The blue line does not show that L1$_0$ is sensitive to second neighbours, and the flat black line does not show that the random alloy ignores them. It is the other way round: of the four arrangements drawn, L1$_0$ is the only one whose formation energy doesn't depend on $V_2$ at all, if you change $V_2$ alone.

The catch is in the axis label. As you move right, $V_2$ rises, but $6V_1+3V_2$ is held fixed, so $V_1$ has to fall by 0.5 meV for every 1 meV added to $V_2$. The two grey verticals show how far this goes: $V_1$ is 8.74 meV at the first and only 2.00 meV at the second. Each slope mixes two effects.

Here $V_1$ and $V_2$ are the interactions between first and second neighbours on an fcc lattice. A like pair costs $+V$ and an unlike pair $-V$, so positive values favour unlike neighbours. There are 6 first-neighbour and 3 second-neighbour pairs per site. Formation energy is measured from the separate pure elements, where every pair is like.

Now count neighbours in L1$_0$. Each atom has 12 first neighbours, 4 like and 8 unlike. Its 6 second neighbours are all like, just as in the pure elements. The second-neighbour energy therefore cancels when you subtract the pure elements, whatever $V_2$ is.

So why does the blue line climb? Read it at the two edges: about −85 meV/site on the left and −13 on the right, a rise of 72 over 18 meV of $V_2$, or a slope of +4. All of that comes from the shrinking $V_1$, which takes away the reward for L1$_0$'s unlike first neighbours.

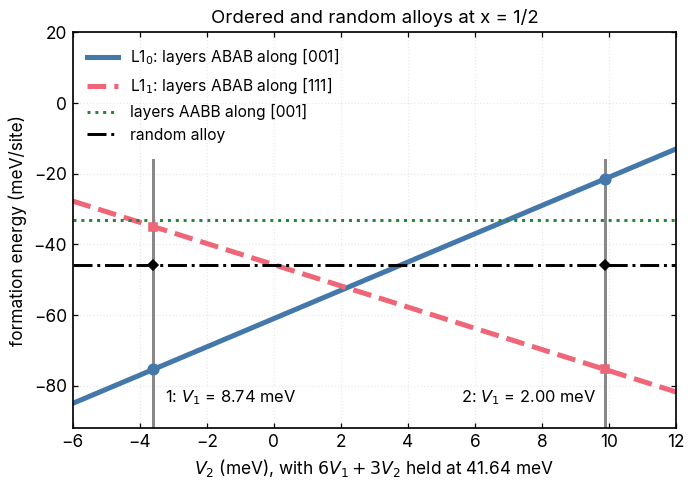

You can separate the two effects for every line. The slopes below are in meV/site per meV of $V_2$:

| Arrangement | $V_2$ alone | From the falling $V_1$ | Slope drawn |
|---|---:|---:|---:|
| L1$_0$ | 0 | +4 | +4 |
| L1$_1$ | −6 | +3 | −3 |
| AABB along [001] | −2 | +2 | 0 |
| random | −3 | +3 | 0 |

The random alloy does respond to $V_2$. At this composition half its second-neighbour pairs are unlike, so raising $V_2$ alone lowers its formation energy. The line is flat because the loss in $V_1$ cancels that gain exactly.

There is a quick rule for reading this plot. For each shell, let $P$ be the fraction of like pairs minus the fraction of unlike pairs. Then

$$\text{slope drawn} = 3(P_2-P_1).$$

For L1$_0$, $P_1=-1/3$ and $P_2=1$, which gives +4. A flat line means only that the two shells have the same $P$. That is why the green line is flat too, although AABB is a perfectly ordered structure: $P$ is $1/3$ in both shells. Flatness is not a signature of randomness.

**What if you really change only $V_2$?**

Start at the first grey line and raise $V_2$ from −3.6 to 9.88 meV, keeping $V_1$ at 8.74 meV. L1$_0$ stays at −75.4 meV/site. The random alloy drops by $3\times13.48=40.4$, from −45.7 to −86.2 meV/site. Neither result is what you find at the second grey line, because that line belongs to a different $V_1$.

**Does the random alloy win where black lies below blue?**

No. To the right of about $V_2=3.8$ meV, random mixing does have lower energy than L1$_0$, but look further down: the dashed L1$_1$ line is lower still. Even where blue and salmon cross, near 2.2 meV, they lie about 6.5 meV/site below the black line. These are also energies without the entropy of mixing, so no crossing here gives an ordering temperature.

I also wouldn't call the blue–salmon crossing a phase boundary. It tells you which of those two structures is lower, but only three ordered structures are drawn, and another could lie below both near the crossing.

**What the plot is good for**

Compare the markers on the two grey lines. The black diamonds are at the same height, as they must be. But the lowest marker is also at the same height on both lines, about −75 meV/site, and it is L1$_0$ on the first and L1$_1$ on the second. Someone who knew only the energy of the random alloy and the energy of the best structure drawn could not tell these two cases apart. They would also need to know *which* structure has that energy, and diffraction is the natural way to find out.

This is a model alloy with chosen interactions, including a small third-neighbour term held constant throughout, so don't take the numbers as predictions for a real material. The warning does carry over to fitting pair interactions: at equal composition, the energy of the random alloy gives you one weighted sum of them. It can't tell you how that sum is divided between the shells, and here that division decides whether L1$_0$ or L1$_1$ is lower.

Cost: the calculation behind this took 0.23 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
